# Reading decay rates from the zeros of $1/P$

An exciton starts on one site of an infinite chain with nearest-neighbour coupling $\hbar j$. White noise in the site energies destroys coherence between sites at rate $\Gamma$. $P(\pi,s)$ is the Laplace transform of the even-site population minus the odd-site population. A simple zero of $1/P$ at real $s<0$ is a pole of $P$, so this difference contains a decay $e^{-|s|t}$.

To find the pole, check the sign at the left end, $s=-\Gamma$. Every solid curve rises to a positive value at $s=0$, so a negative start brackets exactly one zero.

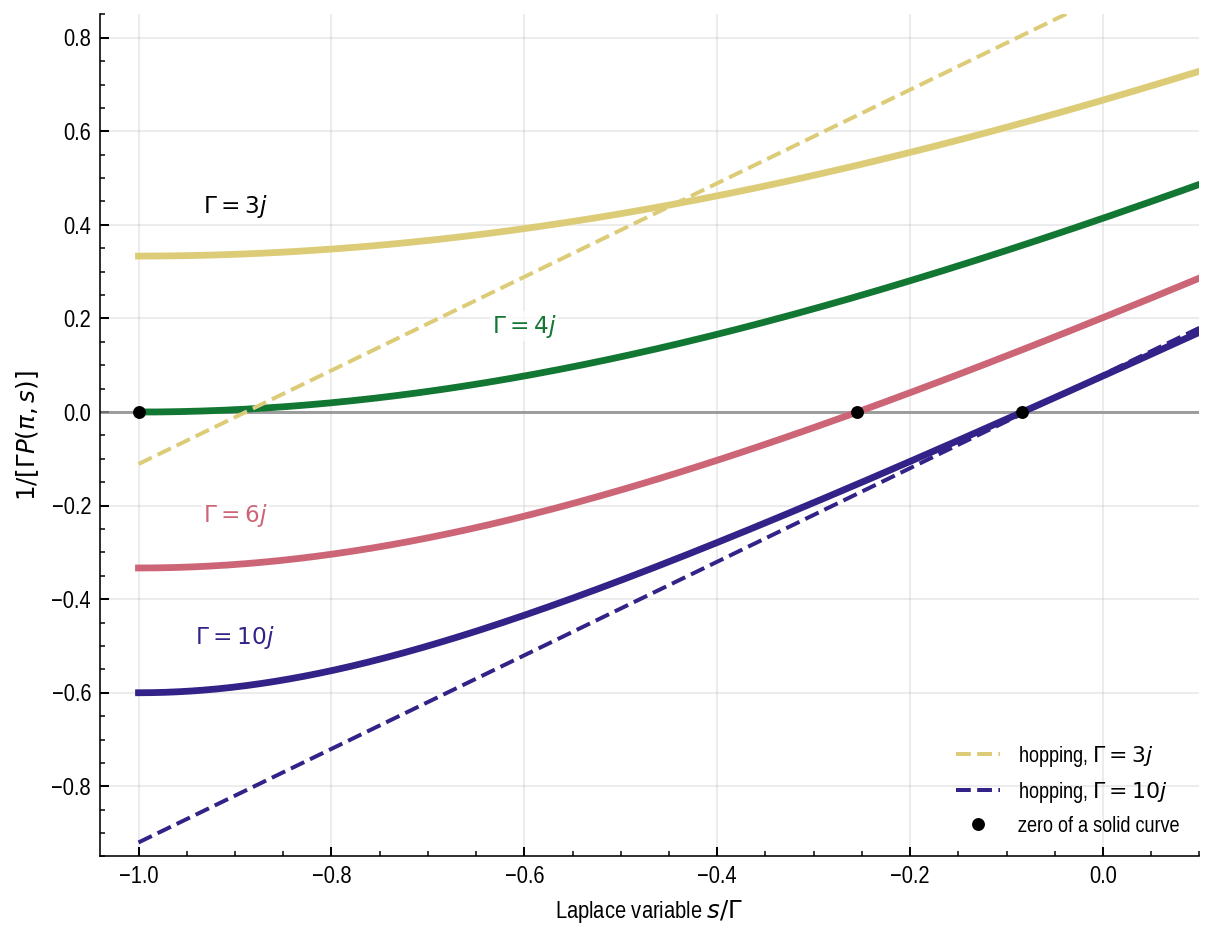

| $\Gamma/j$ | height at left end | zero, $s/\Gamma$ | $\lvert s\rvert/j$ | $\lvert s\rvert\Gamma/j^2$ |
|---|---|---|---|---|
| 3 | 0.33 | none | – | – |
| 4 | 0.00 | −1.00 | 4.0 | 16 |
| 6 | −0.33 | −0.25 | 1.5 | 9 |
| 10 | −0.60 | −0.08 | 0.8 | 8 |

The last two columns are worked out from the zeros. From $\Gamma=4j$ upward, where a zero exists, stronger noise at fixed $j$ makes the difference decay more slowly in absolute time, not just relative to $\Gamma$.

The last column tests for classical hopping. Random hops at rate $2j^2/\Gamma$ to each neighbour give $|s|\Gamma/j^2=8$ at any noise strength. The exact chain is at 8 within reading precision for $\Gamma=10j$, somewhat above it for $6j$, and at twice that value for $4j$. There the green curve meets zero with no slope: the pole is double, and the decay follows $t\,e^{-\Gamma t}$.

Now read where the yellow dashed line crosses zero and multiply the distance from $s=0$ by $3^2$. You get 8 again: the hopping equation returns an ordinary decay rate and gives no warning. The solid yellow curve has no zero to match it. Its poles have moved to $s=-\Gamma\pm i\sqrt{16j^2-\Gamma^2}$, so the even–odd difference oscillates with frequency $\sqrt7\,j\approx2.6j$ inside an envelope $e^{-\Gamma t}$. Here stronger noise speeds the decay, and no search along real $s$ will find these poles.